# Even and odd cat states: normalisation, number statistics and quadrature fringes

A cat state of a harmonic oscillator is a superposition of two coherent states of opposite amplitude, $|\alpha\rangle$ and $|-\alpha\rangle$. Their sum is the even cat and their difference is the odd cat. The relative sign fixes the norm of the state, the numbers of quanta it can contain and the positions of the interference fringes in its momentum distribution.

## 1. Premises and conventions

**The oscillator.** The system is one harmonic mode with mass $m$ and angular frequency $\omega$. Its position $X$ and momentum $P$ obey $[X,P]=i\hbar$, and its Hamiltonian is $H=P^2/2m+m\omega^2X^2/2$. We remove the units by writing

$$X=x_0\,x,\qquad P=p_0\,p,\qquad x_0=\sqrt{\frac{\hbar}{m\omega}},\qquad p_0=\sqrt{\hbar m\omega}. \tag{1}$$

The dimensionless operators $x$ and $p$ are called quadratures. Because $x_0p_0=\hbar$, they obey $[x,p]=i$. The lowering operator is $a=(x+ip)/\sqrt2$ and its adjoint $a^\dagger$ is the raising operator, so that

$$x=\frac{a+a^\dagger}{\sqrt2},\qquad p=\frac{a-a^\dagger}{i\sqrt2}. \tag{2}$$

It follows that $[a,a^\dagger]=1$ and $H=\hbar\omega(\hat n+1/2)$, where $\hat n=a^\dagger a$ counts the quanta. Its eigenstates $|n\rangle$, with $n=0,1,2,\dots$, are orthonormal, and we choose their phases so that

$$a|n\rangle=\sqrt n\,|n-1\rangle. \tag{3}$$

The dimensionless results below rest on this operator algebra. They therefore hold both for the motion of a trapped particle and for a single mode of light, where $n$ counts photons.

**States and measurements.** The cat states are pure, and every distribution refers to one instant. Probabilities are squared moduli of amplitudes (the Born rule), and $\langle A\rangle=\langle\psi|A|\psi\rangle$ is the mean of an operator $A$ in a normalised state $|\psi\rangle$. Measurements are ideal until Section 8 adds readout noise.

**Measures of number fluctuation.** The second-order correlation at zero delay is defined by

$$g^{(2)}(0)=\frac{\langle a^\dagger a^\dagger aa\rangle}{\langle\hat n\rangle^2}=\frac{\langle\hat n(\hat n-1)\rangle}{\langle\hat n\rangle^2}. \tag{4}$$

The second form follows from $a^\dagger a^\dagger aa=a^\dagger(aa^\dagger-1)a=\hat n^2-\hat n$. The Mandel parameter compares the variance of $n$ with its mean:

$$Q=\frac{\operatorname{Var}(n)-\langle\hat n\rangle}{\langle\hat n\rangle}=\langle\hat n\rangle\left[g^{(2)}(0)-1\right]. \tag{5}$$

A Poisson distribution has a variance equal to its mean, which gives $Q=0$ and $g^{(2)}(0)=1$. Statistics with $Q>0$ are called super-Poissonian and those with $Q<0$ sub-Poissonian.

**One integral.** For $c>0$ and real $k$, the Fourier transform of a Gaussian is

$$\int_{-\infty}^{\infty}e^{-cu^2}e^{-iku}\,du=\sqrt{\frac{\pi}{c}}\;e^{-k^2/4c}. \tag{6}$$

The sine part of the integrand is odd and integrates to zero, so the same value results with $\cos ku$ in place of $e^{-iku}$.

## 2. Coherent states and their overlap

For a complex amplitude $\alpha$, the coherent state is defined by

$$|\alpha\rangle=e^{-|\alpha|^2/2}\sum_{n=0}^{\infty}\frac{\alpha^n}{\sqrt{n!}}\,|n\rangle. \tag{7}$$

This definition fixes the phase of the state as well as its length, so the sum and the difference of two coherent states are unambiguous. Applying Eq. (3) term by term and shifting the summation index by one gives

$$a|\alpha\rangle=e^{-|\alpha|^2/2}\sum_{n=1}^{\infty}\frac{\alpha^n}{\sqrt{(n-1)!}}\,|n-1\rangle=\alpha|\alpha\rangle. \tag{8}$$

A coherent state is thus an eigenstate of $a$. In the inner product of two coherent states, orthonormality leaves the terms with equal $n$, and these form an exponential series:

$$\langle\beta|\alpha\rangle=e^{-(|\alpha|^2+|\beta|^2)/2}\sum_{n=0}^{\infty}\frac{(\beta^*\alpha)^n}{n!}=\exp\left(-\frac{|\alpha|^2}{2}-\frac{|\beta|^2}{2}+\beta^*\alpha\right). \tag{9}$$

Setting $\beta=\alpha$ shows that $|\alpha\rangle$ is normalised. Setting $\beta=-\alpha$ gives the overlap of the two components of a cat:

$$\langle-\alpha|\alpha\rangle=e^{-2s},\qquad s\equiv|\alpha|^2. \tag{10}$$

We take $s>0$ throughout, because the difference $|\alpha\rangle-|-\alpha\rangle$ vanishes at $\alpha=0$.

## 3. Normalisation

Write the cat states as

$$|C_\pm\rangle=\frac{|\alpha\rangle\pm|-\alpha\rangle}{N_\pm}, \tag{11}$$

with $N_\pm$ real and positive. The upper sign refers to the even cat and the lower sign to the odd cat. The squared norm of the numerator has two direct terms, each equal to 1, and two cross terms, each given by Eq. (10):

$$N_\pm^2=\langle\alpha|\alpha\rangle+\langle-\alpha|-\alpha\rangle\pm\langle\alpha|-\alpha\rangle\pm\langle-\alpha|\alpha\rangle.$$

Therefore

$$\boxed{N_\pm^2=2\left(1\pm e^{-2|\alpha|^2}\right)} \tag{12}$$

Taking a factor $e^{-s}$ out of the bracket gives the equivalent forms

$$N_+^2=4e^{-s}\cosh s,\qquad N_-^2=4e^{-s}\sinh s. \tag{13}$$

As $s\to\infty$ the overlap tends to zero, and both squared norms tend to 2, the value for two orthogonal components.

## 4. Which numbers of quanta occur

Reversing the sign of $\alpha$ in Eq. (7) multiplies the $n$th term by $(-1)^n$. The amplitude for finding $n$ quanta in a cat is therefore

$$\langle n|C_\pm\rangle=\frac{e^{-s/2}}{N_\pm}\,\frac{\alpha^n}{\sqrt{n!}}\left[1\pm(-1)^n\right]. \tag{14}$$

With the upper sign, the bracket is 2 for even $n$ and 0 for odd $n$. With the lower sign, it is 0 for even $n$ and 2 for odd $n$. **The even cat thus contains only even numbers of quanta, and the odd cat only odd numbers.** Squaring the modulus of Eq. (14) and inserting Eq. (13) gives the nonzero probabilities:

$$w_+(n)=\frac{s^n}{n!\,\cosh s}\quad(n\text{ even}),\qquad w_-(n)=\frac{s^n}{n!\,\sinh s}\quad(n\text{ odd}). \tag{15}$$

The even terms of the exponential series sum to $\cosh s$ and the odd terms to $\sinh s$, so each distribution sums to 1.

The parity operator $\Pi=(-1)^{\hat n}$ multiplies even number states by $+1$ and odd ones by $-1$. Hence $\Pi|C_\pm\rangle=\pm|C_\pm\rangle$. The two cats share no number state, so they are orthogonal for every $s>0$, although their coherent components overlap.

## 5. Mean number and number fluctuations

The moments follow from the action of $a$ on a cat. By Eq. (8), $a$ multiplies the first component by $\alpha$ and the second by $-\alpha$, which reverses their relative sign:

$$a|C_\pm\rangle=\alpha\,\frac{|\alpha\rangle\mp|-\alpha\rangle}{N_\pm}=\alpha\,\frac{N_\mp}{N_\pm}\,|C_\mp\rangle. \tag{16}$$

Removing one quantum with $a$ therefore turns an even cat into an odd cat, and an odd cat into an even one. A second application restores the sign, and the two ratios of norms cancel:

$$a^2|C_\pm\rangle=\alpha^2|C_\pm\rangle. \tag{17}$$

The mean $\langle a^\dagger a\rangle$ is the squared norm of the vector in Eq. (16), which is $sN_\mp^2/N_\pm^2$. Equation (13) gives $N_-^2/N_+^2=\tanh s$, so

$$\boxed{\langle\hat n\rangle_+=|\alpha|^2\tanh|\alpha|^2,\qquad\langle\hat n\rangle_-=|\alpha|^2\coth|\alpha|^2} \tag{18}$$

In the same way, $\langle a^\dagger a^\dagger aa\rangle$ is the squared norm of the vector in Eq. (17), which is $s^2$ for both cats. Dividing by the squared mean, as Eq. (4) requires, yields

$$\boxed{g_+^{(2)}(0)=\coth^2|\alpha|^2,\qquad g_-^{(2)}(0)=\tanh^2|\alpha|^2} \tag{19}$$

To obtain the Mandel parameter, insert the identities $\coth^2s-1=1/\sinh^2s$ and $\tanh^2s-1=-1/\cosh^2s$ into Eq. (5):

$$Q_\pm=\pm\frac{s}{\sinh s\,\cosh s}=\pm\frac{2s}{\sinh2s}. \tag{20}$$

Since $s/\sinh 2s$ is positive, the even cat is super-Poissonian and the odd cat is sub-Poissonian at every nonzero amplitude.

**Small amplitude.** As $s\to0$, Eq. (15) gives $w_+(0)\to1$ and $w_-(1)\to1$. The even cat approaches the ground state. Its mean number falls as $s^2$, so its $g^{(2)}(0)$ grows as $1/s^2$. The odd cat approaches the state with one quantum, with $\langle\hat n\rangle\to1$ and $g^{(2)}(0)\to0$.

**Large amplitude.** As $s\to\infty$, both $\tanh s$ and $\coth s$ tend to 1. The two means approach $s$, and $g_\pm^{(2)}(0)-1$ behaves as $\pm4e^{-2s}$. The first two moments then approach their Poisson values, while every second probability remains zero.

## 6. The position distribution

From here on $\alpha$ is real and positive. This choice loses no generality. For $\alpha=|\alpha|e^{i\theta}$, the operator $ae^{-i\theta}$ has the same commutator as $a$ and has the real eigenvalue $|\alpha|$ on $|\alpha\rangle$. The results below then hold for the quadratures built from that operator by Eq. (2).

In the position representation $p=-i\,\partial_x$, so $a=(x+\partial_x)/\sqrt2$. For the wavefunction $\phi_\alpha(x)=\langle x|\alpha\rangle$, Eq. (8) becomes a first-order differential equation:

$$\frac{\partial\phi_\alpha}{\partial x}=-(x-d)\,\phi_\alpha,\qquad d\equiv\sqrt2\,\alpha. \tag{21}$$

Its solution is $\phi_\alpha=K e^{-(x-d)^2/2}$ with a constant $K$. The case $\alpha=0$ is the ground state, which we choose real and positive: $\phi_0=\pi^{-1/4}e^{-x^2/2}$.

The phase of $K$ has to agree with Eq. (7), since it enters the relative phase of the two components. Equation (7) requires $\langle0|\alpha\rangle=e^{-\alpha^2/2}$. We evaluate the same inner product as an integral, completing the square and using Eq. (6):

$$\langle0|\alpha\rangle=K\pi^{-1/4}e^{-d^2/4}\int_{-\infty}^{\infty}e^{-(x-d/2)^2}dx=K\pi^{1/4}e^{-\alpha^2/2}.$$

Hence $K=\pi^{-1/4}$. The argument is unchanged when $d$ is replaced by $-d$, so

$$\phi_{\pm\alpha}(x)=\pi^{-1/4}e^{-(x\mp d)^2/2}. \tag{22}$$

Each component has a Gaussian probability density of root-mean-square (rms) width $1/\sqrt2$. The centres lie at $x=\pm d$, so their physical separation is

$$D=2d\,x_0=2\sqrt2\,\alpha\,x_0. \tag{23}$$

Now add or subtract the two wavefunctions, divide by $N_\pm$ and square. In the cross term, $(x-d)^2/2+(x+d)^2/2=x^2+d^2$. The position density is therefore

$$F_\pm(x)=\frac{e^{-(x-d)^2}+e^{-(x+d)^2}\pm2e^{-d^2}e^{-x^2}}{\sqrt\pi\,N_\pm^2}. \tag{24}$$

The last term is the interference term. It does not oscillate, and it carries the factor $e^{-d^2}=e^{-2s}$. As the components move apart, the position densities of both cats approach the same pair of Gaussian peaks.

## 7. Fringes in the momentum distribution

The momentum wavefunction is the Fourier transform of the position wavefunction. The sign convention that matches $p=-i\,\partial_x$ is

$$\tilde\phi(p)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-ipx}\phi(x)\,dx.$$

Insert Eq. (22) and substitute $u=x\mp d$. The factor $e^{\mp idp}$ comes out of the integral, and Eq. (6) with $c=1/2$ and $k=p$ gives the rest:

$$\tilde\phi_{\pm\alpha}(p)=\pi^{-1/4}e^{-p^2/2}\,e^{\mp idp}. \tag{25}$$

The two components have the same envelope in momentum, whatever their separation in position. They differ by a phase that is linear in $p$. The sum of the phase factors is $2\cos dp$, and their difference is $-2i\sin dp$. Squaring the modulus and dividing by Eq. (12) gives the momentum densities:

$$\boxed{G_+(p)=\frac{2\,e^{-p^2}\cos^2(\sqrt2\,\alpha p)}{\sqrt\pi\left(1+e^{-2\alpha^2}\right)},\qquad G_-(p)=\frac{2\,e^{-p^2}\sin^2(\sqrt2\,\alpha p)}{\sqrt\pi\left(1-e^{-2\alpha^2}\right)}} \tag{26}$$

The double-angle formulas separate each density into a smooth background and an interference term:

$$G_\pm(p)=\frac{e^{-p^2}\left[1\pm\cos(2dp)\right]}{\sqrt\pi\left(1\pm e^{-d^2}\right)}. \tag{27}$$

By Eq. (6) with $c=1$ and $k=2d$, the numerator integrates to $\sqrt\pi\,(1\pm e^{-d^2})$, so both densities are normalised. 

**Fringe spacing.** The even density vanishes at $p=(j+1/2)\pi/d$ and the odd density at $p=j\pi/d$, for every integer $j$. The even cat has its highest peak at $p=0$, where the odd cat has a zero. In both cases neighbouring zeros are separated by

$$\Delta p=\frac{\pi}{\sqrt2\,\alpha},\qquad\Delta P=p_0\,\Delta p=\frac{2\pi\hbar}{D}=\frac hD. \tag{28}$$

The physical spacing follows from $x_0p_0=\hbar$ and Eq. (23). Doubling the separation of the components halves the fringe spacing. By Eq. (16), removing one quantum shifts the set of zeros by half a spacing.

**Agreement with the number statistics.** Squaring Eq. (2) gives $p^2=(2\hat n+1-a^2-a^{\dagger2})/2$. Equation (17) gives $\langle a^2\rangle=\langle a^{\dagger2}\rangle=s$ for real $\alpha$. With Eq. (18), and the hyperbolic functions written as exponentials,

$$\langle p^2\rangle_\pm=\frac12+\langle\hat n\rangle_\pm-s=\frac12\mp\frac{2s\,e^{-2s}}{1\pm e^{-2s}}. \tag{29}$$

The same moment can be taken from the fringe pattern. Differentiating Eq. (6) twice with respect to $k$, at $c=1$, gives

$$\int_{-\infty}^{\infty}u^2e^{-u^2}\cos ku\;du=\sqrt\pi\left(\frac12-\frac{k^2}{4}\right)e^{-k^2/4}.$$

Using this with $k=0$ and $k=2d$ in Eq. (27) yields $[1/2\pm(1/2-d^2)e^{-d^2}]/(1\pm e^{-d^2})$. Since $d^2=2s$, this equals Eq. (29).

## 8. Telling a cat from a mixture

Consider an oscillator prepared in $|\alpha\rangle$ or in $|-\alpha\rangle$ at random, each with probability $1/2$. For this statistical mixture we average probabilities instead of adding amplitudes. By Eqs. (7) and (25), the two components have the same number distribution and the same momentum density, so

$$w_{\rm mix}(n)=e^{-s}\frac{s^n}{n!},\qquad G_{\rm mix}(p)=\frac{e^{-p^2}}{\sqrt\pi}. \tag{30}$$

The number distribution is Poissonian with mean $s$. Its mean parity is $\sum_n(-1)^nw_{\rm mix}(n)=e^{-2s}$. At large $s$, the cats approach the mixture in mean number, in $g^{(2)}(0)$ and in position density. They remain distinct from it in parity and in the momentum fringes.

The momentum densities of the two cats and of the mixture, Eqs. (26) and (30), are plotted for $\alpha$ = 3, and only for $p\ge0$ because all three are even in $p$. Each cat oscillates between zero and about twice the smooth Gaussian of the mixture, with neighbouring zeros $\Delta p$ = 0.740 apart. The zeros of the odd cat, the first of them at $p=0$, lie midway between those of the even cat.

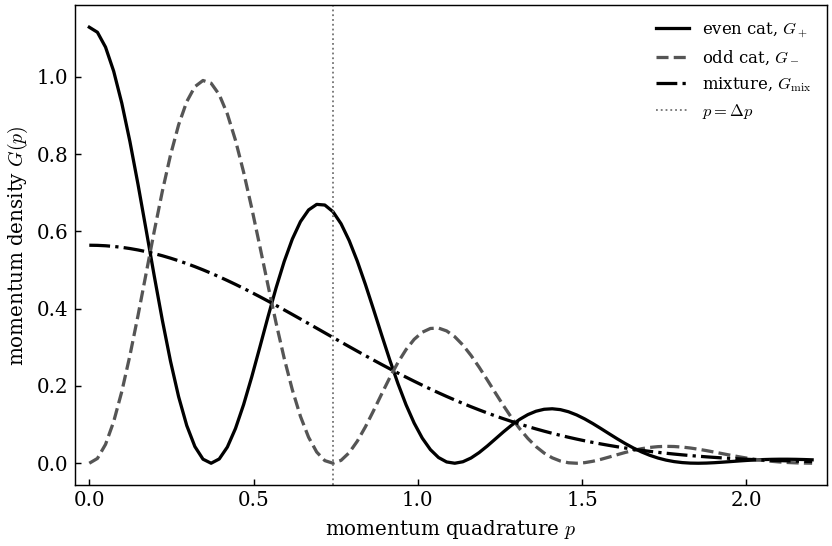

To find the resolution that the fringes require, let each reading of $p$ carry an independent Gaussian error of zero mean and rms size $\sigma$. The recorded density is then the convolution

$$G_\pm^{\sigma}(p)=\int_{-\infty}^{\infty}G_\pm(q)\,\frac{e^{-(p-q)^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,dq. \tag{31}$$

With $\kappa=1+2\sigma^2$, completing the square in the exponent gives

$$q^2+\frac{(p-q)^2}{2\sigma^2}=\frac{\kappa}{2\sigma^2}\left(q-\frac p\kappa\right)^2+\frac{p^2}{\kappa}.$$

Substitute $u=q-p/\kappa$ and apply Eq. (6) with $c=\kappa/2\sigma^2$. The background in Eq. (27) needs $k=0$, and the cosine, written as the real part of an exponential, needs $k=2d$. The result is

$$G_\pm^{\sigma}(p)=\frac{e^{-p^2/\kappa}\left[1\pm V\cos(2dp/\kappa)\right]}{\sqrt{\pi\kappa}\left(1\pm e^{-d^2}\right)},\qquad V=\exp\left(-\frac{4\alpha^2\sigma^2}{1+2\sigma^2}\right). \tag{32}$$

The visibility $V$ is the amplitude of the oscillation relative to the background, and it equals 1 for a noiseless reading. Solving $V=1/2$ for the noise gives

$$\sigma_{1/2}=\sqrt{\frac{\ln2}{4\alpha^2-2\ln2}},\qquad\text{provided that }2\alpha^2>\ln2. \tag{33}$$

At large amplitude the tolerable noise therefore falls as $1/\alpha$, in proportion to the fringe spacing.

## 9. Numerical illustration: a motional cat of a beryllium ion

Take one $^9\mathrm{Be}^+$ ion of mass 9.012 amu, moving along one axis of a model harmonic trap with an assumed frequency $\omega/2\pi$ of 10 MHz. The lengths, momenta and velocities below belong to this model trap. The ion's internal state and its motion along the other axes are taken to be unentangled with this mode. The mode is in a cat state with $\alpha$ = 3, so that $s$ = 9.

**Scales.** Equation (1) gives $x_0$ = 10.6 nm and $p_0$ = 9.96 × 10⁻²⁷ kg m/s. Each component has an rms width $x_0/\sqrt2$ of 7.49 nm. By Eq. (23) the centres are 89.9 nm apart, which is $4\alpha$ = 12 such widths.

**Norm and moments.** The overlap of Eq. (10) is 1.52 × 10⁻⁸. By Eq. (12), $N_+^2$ lies above 2 and $N_-^2$ below 2 by 3.05 × 10⁻⁸. Equations (18) to (20) and (30) give the following values.

| Quantity | Even cat | Odd cat | Mixture |
|---|---|---|---|
| $\langle\hat n\rangle-s$ | −2.74 × 10⁻⁷ | 2.74 × 10⁻⁷ | 0 |
| $g^{(2)}(0)-1$ | 6.09 × 10⁻⁸ | −6.09 × 10⁻⁸ | 0 |
| $Q$ | 5.48 × 10⁻⁷ | −5.48 × 10⁻⁷ | 0 |
| $\langle\Pi\rangle$ | 1 | −1 | 1.52 × 10⁻⁸ |

The mean number and $g^{(2)}(0)$ of either cat differ from those of the mixture by less than one part in a million.

**Number probabilities.** Equations (15) and (30) give these probabilities near the mean.

| $n$ | Even cat | Odd cat | Mixture |
|---|---|---|---|
| 7 | 0 | 0.234 | 0.117 |
| 8 | 0.264 | 0 | 0.132 |
| 9 | 0 | 0.264 | 0.132 |
| 10 | 0.237 | 0 | 0.119 |

Each allowed number is about twice as probable as in the mixture, which makes up for the missing numbers between them.

**Fringes.** Equation (28) gives a spacing $\Delta p$ = 0.740. In physical units this is $\Delta P$ = 7.37 × 10⁻²⁷ kg m/s, or a velocity spacing $\Delta P/m$ of 0.493 m/s. Equations (26) and (30) give the densities per unit of $p$ at steps of half a spacing.

| $p$ | Even cat | Odd cat | Mixture |
|---|---|---|---|
| 0 | 1.13 | 0 | 0.564 |
| $\Delta p/2$ | 0 | 0.984 | 0.492 |
| $\Delta p$ | 0.652 | 0 | 0.326 |
| $3\Delta p/2$ | 0 | 0.329 | 0.164 |

**Required resolution.** Equation (33) gives $\sigma_{1/2}$ = 0.142, which is 0.191 of the fringe spacing. To record the fringes of either cat with a visibility of at least one half, the rms error of the ion's measured velocity must not exceed $\sigma_{1/2}\,p_0/m$ = 0.0942 m/s.